Helicity multipoles, duality and zero backscattering: margin comments on the premise ε = μ

The statement. The combinations (M ± N)/√2 of the magnetic and electric multipole fields are eigenfields of curl/k with eigenvalue ±1, the helicity. A scatterer with ε = μ preserves helicity; for a sphere this reads a_J = b_J. If such a scatterer also has an n-fold rotation axis with n ≥ 3, it sends nothing backward when lit along that axis. Without the premise ε = μ, a sphere has a backward amplitude of first order in ln(ε/μ), given by (13) below.

1. At "ε = μ": the premises in full

Fields vary as e^(−iωt), and k = ω/c. The scatterer is a finite, homogeneous, linear body at rest in vacuum. Its relative permittivity ε and permeability μ are local scalars with positive real parts and non-negative imaginary parts. With h = Z₀H, where Z₀ is the vacuum impedance, Maxwell's equations are

∇×E = ikμh,  ∇×h = −ikεE.  (1)

Tangential E and h are continuous at the surface, and the scattered field is outgoing. Under these conditions the uniqueness theorem for passive scatterers holds: the incident wave fixes the solution.

Trade ε and μ for an index m and a mismatch δ, using principal branches:

m = √(εμ),  δ = ½ ln(ε/μ),  so that ε = m e^δ and μ = m e^(−δ).  (2)

Then tanh δ = (ε − μ)/(ε + μ). The premise is δ = 0. It equates two complex numbers, imaginary parts included, and puts no condition on m. Every expansion in δ below is made at fixed m.

2. At "eigenfields of curl/k": no material enters yet

Let Y be the spherical harmonic of degree J ≥ 1 and projection q, with Condon–Shortley phases, and let X = LY/√(J(J+1)) with L = −i r×∇. With ρ = kr, the radial functions are ψ = ρ j_J(ρ), χ = ρ y_J(ρ) and ξ = ψ + iχ, where j_J and y_J are the spherical Bessel functions of the first and second kind. A prime is a derivative with respect to the argument. The Wronskians are ψχ′ − ψ′χ = 1 and ψξ′ − ψ′ξ = i. For w = ψ (regular waves) or w = ξ (outgoing waves),

M = (w/ρ) X,
N = ∇×M/k = (w′/ρ) r̂×X + i√(J(J+1)) (w/ρ²) Y r̂.  (3)

M has no divergence and obeys the Helmholtz equation, so ∇×∇×M = k²M, which is ∇×N = kM. Thus curl/k exchanges M and N, and

A_λ = (M + λN)/√2  obeys  ∇×A_λ = λk A_λ,  λ = ±1.  (4)

On a plane wave travelling along k̂, curl/k acts as i k̂×, the component of spin 1 along k̂. For e_λ = (x̂ + iλŷ)/√2 one finds i ẑ×e_λ = λe_λ. The polarisation e_λ therefore has helicity λ in a wave going along +z, and helicity −λ in a wave going along −z.

3. At "preserves helicity": here the premise enters

Form G_λ = (E + iλh)/√2. In vacuum a field of helicity λ has h = −iλE by (1), so G_λ = √2 E and G_(−λ) = 0. The two combinations sort the field by helicity. Inside the body, (1) gives

∇×G_λ = λk [½(ε + μ) G_λ + ½(ε − μ) G_(−λ)]
     = λkm [cosh δ G_λ + sinh δ G_(−λ)].  (5)

The work of the premise is to remove the last term. The continuity conditions and the outgoing condition already hold for G₊ and G₋ separately. If δ = 0 and the incident wave has helicity λ, then striking G_(−λ) out of a solution leaves a solution with the same incident wave. By uniqueness, G_(−λ) was zero. No property of the shape was used.

The decoupled equations also allow G₊ and G₋ to be given opposite phases. That operation is E → E cos θ + h sin θ, h → h cos θ − E sin θ, and the symmetry under it is called duality.

For δ ≠ 0 the interior still has helicity eigenwaves: by (5), the fields K_λ = cosh(δ/2) G_λ + sinh(δ/2) G_(−λ) obey ∇×K_λ = λkm K_λ. But the continuous quantities are the tangential parts of G_λ, and those of K_λ differ from them. The conversion of helicity can therefore be found from the matching at the surface.

4. At "n ≥ 3": the half of the proof that survives

Let the incident wave be e_λ e^(ikz), with z the n-fold axis. A rotation by 2π/n leaves the body unchanged and multiplies this wave by e^(−2πiλ/n). By linearity and uniqueness it multiplies the scattered wave by the same factor.

On the negative z axis the far field is transverse, a combination of e_λ and e_(−λ). The rotation multiplies the second by e^(+2πiλ/n), so that part can be present only if e^(4πi/n) = 1, that is, for n = 1 or 2. For n ≥ 3 the backward wave has polarisation e_λ, and by comment 2 its helicity is −λ.

Rotation symmetry thus forbids a backward wave of the incident helicity, and duality forbids one of the opposite helicity. Any polarisation is a sum of the two helicities, so the backscattering vanishes for all of them. When ε ≠ μ, the first prohibition stands, and whatever returns along the axis has reversed helicity.

5. At "a_J = b_J": one function, evaluated twice

Take a sphere of radius R and put x = kR. Rotation and inversion symmetry keep each J, each q and the two types M and N separate. The Mie coefficients are defined so that a regular N in the incident electric field produces −a_J times the outgoing N, and a regular M produces −b_J times the outgoing M. A regular A_λ then scatters into the outgoing field

−½(a_J + b_J) A_λ + ½(a_J − b_J) A_(−λ).  (6)

The difference a_J − b_J is twice the amplitude for reversing helicity.

From here on ψ, χ, ξ and their derivatives are taken at x, while u = ψ(mx) and u′ = ψ′(mx); all of them carry the index J. Inside the sphere the fields are those of (3) with k replaced by mk, and h = ∇×E/(ikμ) brings in the factor m/μ = e^δ. With interior amplitudes C₁ and C₂, continuity of tangential E and h reads

electric type:  ψ′ − a_J ξ′ = C₁u′,  ψ − a_J ξ = e^δ C₁u;
magnetic type:  ψ − b_J ξ = C₂u,  ψ′ − b_J ξ′ = e^δ C₂u′.

Eliminating C₁ and C₂ gives a_J = F(e^δ) and b_J = F(e^(−δ)), with

F(s) = (s uψ′ − u′ψ)/Δ(s),  Δ(s) = s uξ′ − u′ξ.  (7)

At δ = 0 the two coefficients coincide. Exchanging ε and μ reverses δ and exchanges them, so a_J + b_J is even in δ and a_J − b_J is odd.

6. At "nothing backward": the amplitude that vanishes

The multipole expansion of the incident wave, with regular functions and q = λ, is

e_λ e^(ikz) = Σ i^J √(4π(2J+1)) A_λ,  (8)

where sums run over J ≥ 1. On the z axis every spherical harmonic with q ≠ 0 vanishes, so X is given by the ladder term that leads to q = 0. This yields X = √((2J+1)/(8π)) e_λ in the forward direction, and (−1)^J times that in the backward direction.

At large ρ the outgoing radial function tends to (−i)^(J+1) e^(iρ), and (3) gives N → i r̂×M. Hence N → λM forward and N → −λM backward. Inserting the scattered multipoles in (8), the far fields on the axis are

forward:  E = i S e_λ e^(ikr)/(2kr),  S = Σ (2J+1)(a_J + b_J),
backward:  E = −i B e_λ e^(ikr)/(2kr),  B = Σ (2J+1)(−1)^J (a_J − b_J).  (9)

The helicity-preserving part of (6) has cancelled out of B term by term, as comment 4 requires. Neither S nor B depends on λ, so both apply to any incident polarisation.

Define the backscattering cross section as 4πr²|E|² in the backward direction for unit incident amplitude. Let Q_b be this cross section divided by πR², and let η be the ratio of backward to forward intensity. Then

Q_b = |B|²/x²,  η = |B/S|².  (10)

7. At "ε = μ" again: the first correction

Put two values of (7) over a common denominator. The terms in u² and u′² cancel, and the Wronskian remains:

F(s₁) − F(s₂) = i (s₁ − s₂) uu′/[Δ(s₁)Δ(s₂)].

Write D = Δ(1) = uξ′ − u′ξ. It is not zero, since a zero would give the matched sphere an outgoing field without an incident one, against uniqueness. For s₁ = e^δ and s₂ = e^(−δ), the product of the denominators is D² − 2(cosh δ − 1) uu′ξξ′. Therefore

a_J − b_J = 2i uu′ sinh δ / [D² − 4 sinh²(δ/2) uu′ξξ′].  (11)

Nothing has been expanded so far. In powers of δ,

a_J − b_J = (2iδ uu′/D²) [1 + δ² (1/6 + uu′ξξ′/D²) + O(δ⁴)].  (12)

The first correction to zero backscattering is then

B ≈ δB₁,  B₁ = 2i Σ (2J+1)(−1)^J uu′/D²,
Q_b ≈ |δ|² |B₁|²/x².  (13)

B₁ is built from the functions of the matched sphere with the same index. The backward amplitude is linear in the mismatch and the backward intensity is quadratic, whereas the forward amplitude S, being even, first changes at order δ².

The range of (12) follows from the poles of (11). For uu′ ≠ 0 they lie where Δ(e^δ) or Δ(e^(−δ)) vanishes, at e^(±δ) = u′ξ/(uξ′). The series for a given J converges for

|δ| < δ_c = |ln(u′ξ/(uξ′))|,  (14)

with the principal logarithm. The mismatch has to be compared with δ_c, which depends on J, m and x.

8. At "a_J = b_J": is ε = μ necessary?

Since 2 sinh δ = (ε − μ)/m, equation (11) shows that a_J = b_J if and only if (ε − μ) uu′ = 0. In a lossless sphere a single multipole can therefore preserve helicity at any real mismatch: it suffices that mx be a zero of u or u′ for that J.

This cannot happen for all J at once. At fixed mx and large J, u approaches (mx)^(J+1)/(2J+1)!!, and neither u nor u′ vanishes. A homogeneous sphere preserves the helicity of every incident field if and only if ε = μ.

9. The coefficient for a small sphere

Let x ≪ 1 and |m|x ≪ 1. Then D tends to a constant and uu′ scales as x^(2J+1), so J = 1 leads. Its functions are ψ ≈ x²/3, ξ ≈ −i/x, u ≈ (mx)²/3 and u′ ≈ 2mx/3, which give D ≈ i m(m + 2)/3. To leading order in x and δ, (12) and (7) become

a₁ − b₁ ≈ −4i δ m x³/(m + 2)²,
a₁ + b₁ ≈ −(4i/3) x³ (m − 1)/(m + 2).

For m ≠ 1 it follows that

Q_b ≈ 144 x⁴ |mδ|²/|m + 2|⁴,  η ≈ |3mδ/((m + 2)(m − 1))|².  (15)

In this range the ratio η is independent of the radius.

10. The coefficient at a resonance

Let m and δ be real. Then F in (7) has the form P/(P + iT) with real P and T, and lies on the circle whose diameter runs from 0 to 1. Both a_J and b_J lie on this circle, so a lossless sphere obeys |a_J − b_J| ≤ 1.

Define a resonance of the matched sphere by F(1) = 1, which means uχ′ = u′χ. For χ ≠ 0, substitute u′ = uχ′/χ in (7) and use the Wronskian:

F(s) = [1 − (s − 1) χψ′]/[1 − (s − 1) χξ′].  (16)

The same substitution gives D = −u/χ, so the first term of (12) is

a_J − b_J ≈ 2iδ χχ′.  (17)

The index has dropped out; its role is to fix the x at which the resonance occurs. For small x, χ ≈ −(2J − 1)!!/x^J, and hence χχ′ ≈ −J [(2J − 1)!!]²/x^(2J+1). The power of x that suppressed the correction in comment 9 now stands in the denominator.

The product χψ′ stays bounded as x → 0, while χξ′ = χψ′ + iχχ′. Put t = δχχ′. For small x and small δ at fixed t, (16) gives a_J ≈ 1/(1 − it) and b_J ≈ 1/(1 + it), so that

a_J − b_J ≈ 2it/(1 + t²),  a_J + b_J ≈ 2/(1 + t²),  δ_c ≈ 1/|χχ′|.  (18)

At a resonance the expansion parameter is t. Where the resonant multipole dominates the sums, η ≈ t², and the first-order Q_b is too large by the factor (1 + t²)². At |t| = 1 the difference a_J − b_J reaches its bound of modulus 1.

11. The size in a model ferrite sphere

Model the ferrite as an isotropic medium with the assumed scalar values ε = 10.1 and μ = 9.9 at 2 GHz, at first without loss. All numbers that follow are this model's. By (2), m = 9.9995 and δ = 0.0100. The frequency is held fixed and the radius is varied.

Three radii are found as roots. At R₀ = 6.55 mm the dipole has u′ = 0, the case of comment 8. At R₁ = 9.66 mm the matched sphere has a J = 1 resonance, and at R₂ = 13.1 mm a J = 2 resonance. In the table, "first order" is (13), and "full" is (10) with (7) and (9). The sums are carried to J = 5.

R (mm) | x | Q_b, first order | Q_b, full | η, full
1 | 0.0419 | 2.10 × 10⁻¹⁰ | 2.10 × 10⁻¹⁰ | 7.47 × 10⁻⁶
5 | 0.210 | 4.91 × 10⁻⁸ | 4.91 × 10⁻⁸ | 2.07 × 10⁻⁶
6.55 (R₀) | 0.274 | 5.45 × 10⁻¹² | 5.45 × 10⁻¹² | 5.70 × 10⁻¹¹
8 | 0.335 | 4.23 × 10⁻⁶ | 4.24 × 10⁻⁶ | 1.06 × 10⁻⁵
9.66 (R₁) | 0.405 | 4.98 | 4.76 | 0.0227
13.1 (R₂) | 0.548 | 4870 | 19.9 | 10.2

In the first four rows the two values of Q_b agree to better than one part in a thousand. For the smallest sphere, the limiting forms (15) give Q_b ≈ 2.14 × 10⁻¹⁰ and η ≈ 7.72 × 10⁻⁶. At R₀ the dipole term of B is absent, and Q_b is lower than in both neighbouring rows.

At R₁ the factor |χχ′| is 15.1, so |t| = 0.151. Equation (14) gives δ_c = 0.0664, which exceeds δ, and the dipole series converges. The first-order Q_b is too large by a factor 1.05, against 1.05 from (18). The backward intensity is 2.27 percent of the forward intensity, against t² = 2.27 percent. With ε and μ unchanged, η is 3000 times its value for the smallest sphere.

At R₂ the factor |χχ′| is 382, so |t| = 3.82. Now δ_c = 0.00262 is smaller than δ, and the quadrupole series diverges. Its first term (17) would give |a₂ − b₂| = 7.65, above the bound of comment 10. The unexpanded form (11) gives 0.490.

The plot below shows the full and the first-order Q_b of the lossless spheres of radii R₁ and R₂ as functions of a real mismatch δ, at fixed m = 9.9995 and a frequency of 2 GHz. Each full curve follows the δ² law (13) at small mismatch, peaks near its own δ_c, where |t| ≈ 1, and then falls while the first-order value keeps rising. The model's δ = 0.0100 lies below the peak for R₁ and beyond it for R₂.

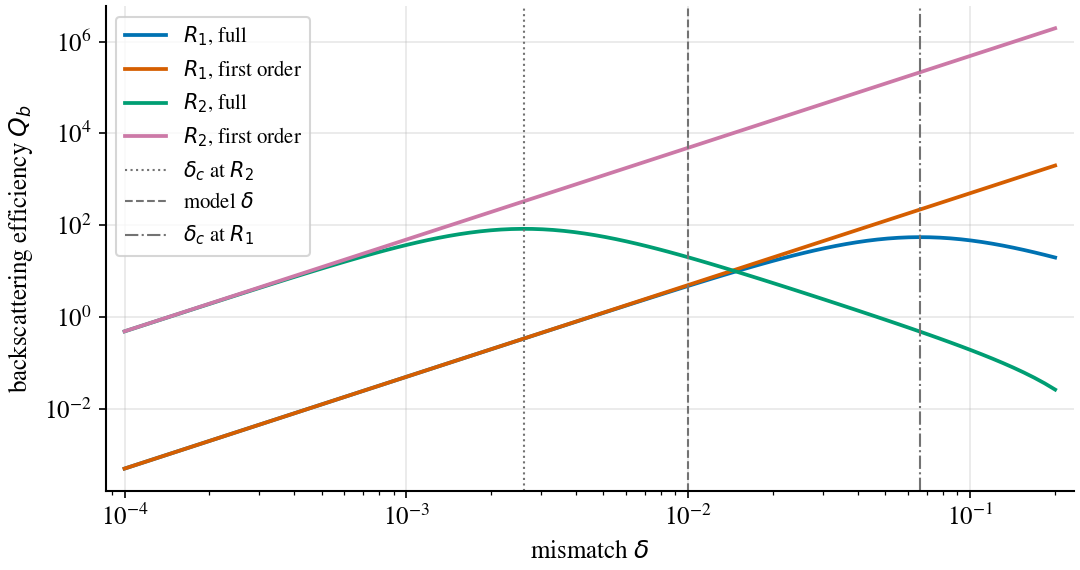

12. At "ε = μ", read as a complex equation: loss

Give both constants the assumed loss tangent τ = 0.01, by multiplying ε and μ by 1 + iτ. This multiplies m by 1 + iτ and leaves δ unchanged. Equal loss tangents thus add no mismatch, but they change its coefficient B₁.

At R₁ the full Q_b falls from 4.76 to 0.118, with a first-order value of 0.119, and η falls to 0.00351. At R₂ the quadrupole's δ_c rises to 0.203, above δ, so its series converges again. There the full Q_b is 6.22 × 10⁻⁵ and the first-order value is 6.26 × 10⁻⁵.

Now match the real parts and put all the loss into the permeability: ε = 10 and μ = 10 × (1 + 2iτ). The mismatch is δ = −½ ln(1 + 2iτ), of modulus 0.0100. Equation (13) depends on δ through its modulus, so a mismatch of the imaginary parts counts as much as an equal one of the real parts. At R₁ this sphere has a full Q_b of 0.120, within 5 percent of the value for equal loss tangents, although the real parts of ε and μ coincide.

13. At "first order in ln(ε/μ)": how closely ε must match μ

Let S₀ be the forward sum (9) at δ = 0. To leading order η = |δ|² |B₁/S₀|², so a prescribed ceiling η_max on the backward-to-forward ratio requires

|δ| ≤ √η_max |S₀/B₁|,  (19)

provided that δ and this bound both lie well inside the range (14) for the multipoles that contribute.

Take η_max = 0.0001 and real δ, and keep the model's index. The allowed value of |ε − μ|/|ε + μ| is then 3.7 percent for the lossless sphere of radius 1 mm. At R₁ it is 0.17 percent with the loss tangent τ in both constants, and 0.066 percent without loss. In each of the three cases the unexpanded sums, evaluated at the bound (19), return η_max to within 2 percent.